# Onset of the triplet instability in stretched H₂

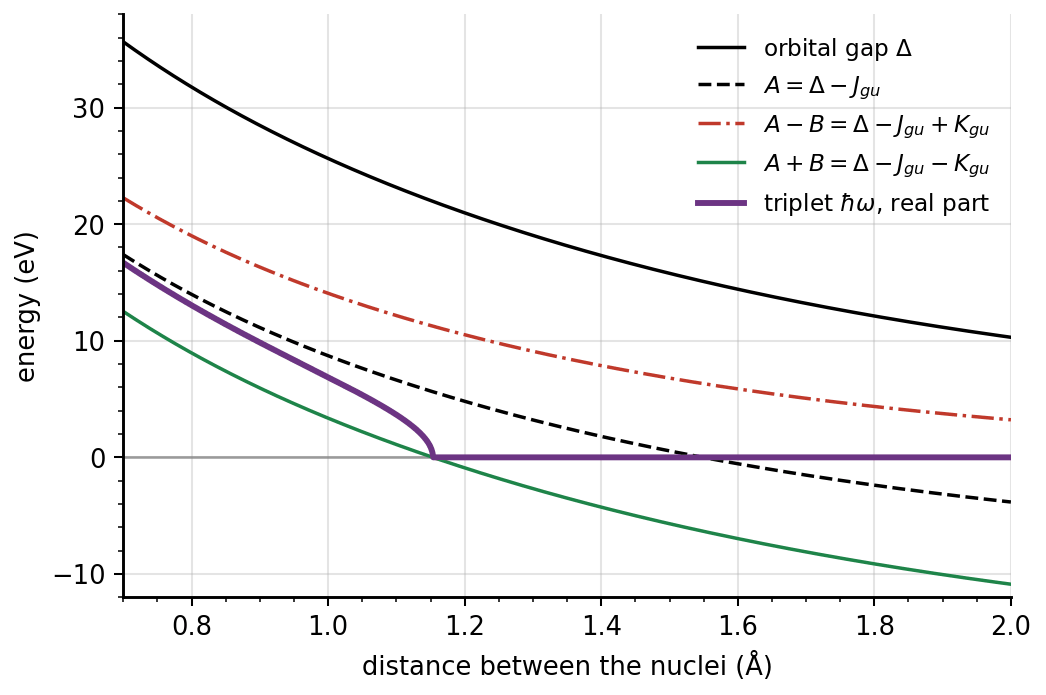

**Figure 1.** Triplet response of the restricted Hartree–Fock state of H₂ (minimal STO-3G basis, fixed nuclei), with the bonding orbital *g* doubly occupied and the antibonding orbital *u* empty. $\Delta$ is the orbital gap; $J_{gu}$ and $K_{gu}$ are the Coulomb and exchange integrals. $A$ is the triplet excitation energy without orbital relaxation, and $B=-K_{gu}$ couples excitation to de-excitation. The purple curve is the real part of $\hbar\omega=\sqrt{(A+B)(A-B)}$ from linearised time-dependent Hartree–Fock theory.

The orbital gap (black, solid) shrinks on stretching but stays positive throughout. Subtracting the electron–hole attraction $J_{gu}$ gives the dashed curve, the energy needed to promote one electron from *g* to *u* with parallel spins. Exchange then splits this curve into two stiffnesses. The green one measures the energy cost of letting opposite spins drift towards different atoms; the red one measures the cost of the conjugate, phase-like distortion. Stability against the spin drift is lost where green crosses zero. Directly above that crossing, the dashed curve still lies between 5 and 6 eV, and this height is $K_{gu}$ itself, since $A=K_{gu}$ there. The closed-shell determinant thus becomes unstable while the triplet configuration is still well above it in energy.

The frequency combines both stiffnesses. At 1.0 Å, green and red read about 3.4 and 14.1 eV, so $\hbar\omega\approx\sqrt{3.4\times14.1}\approx6.9$ eV, on the purple curve. Near the onset, green falls linearly through zero while red stays finite, so purple drops as a square root, with a vertical tangent. Beyond it, the flat purple line conceals a growing mode: at 2.0 Å the stiffnesses are about −10.9 and 3.2 eV, giving $\hbar|\mathrm{Im}\,\omega|\approx\sqrt{10.9\times3.2}\approx5.9$ eV. This growth belongs to the linearised mean field and is not a decay rate of the molecule. In the larger aug-cc-pVTZ basis the onset lies at 1.22 Å, slightly to the right of the one drawn.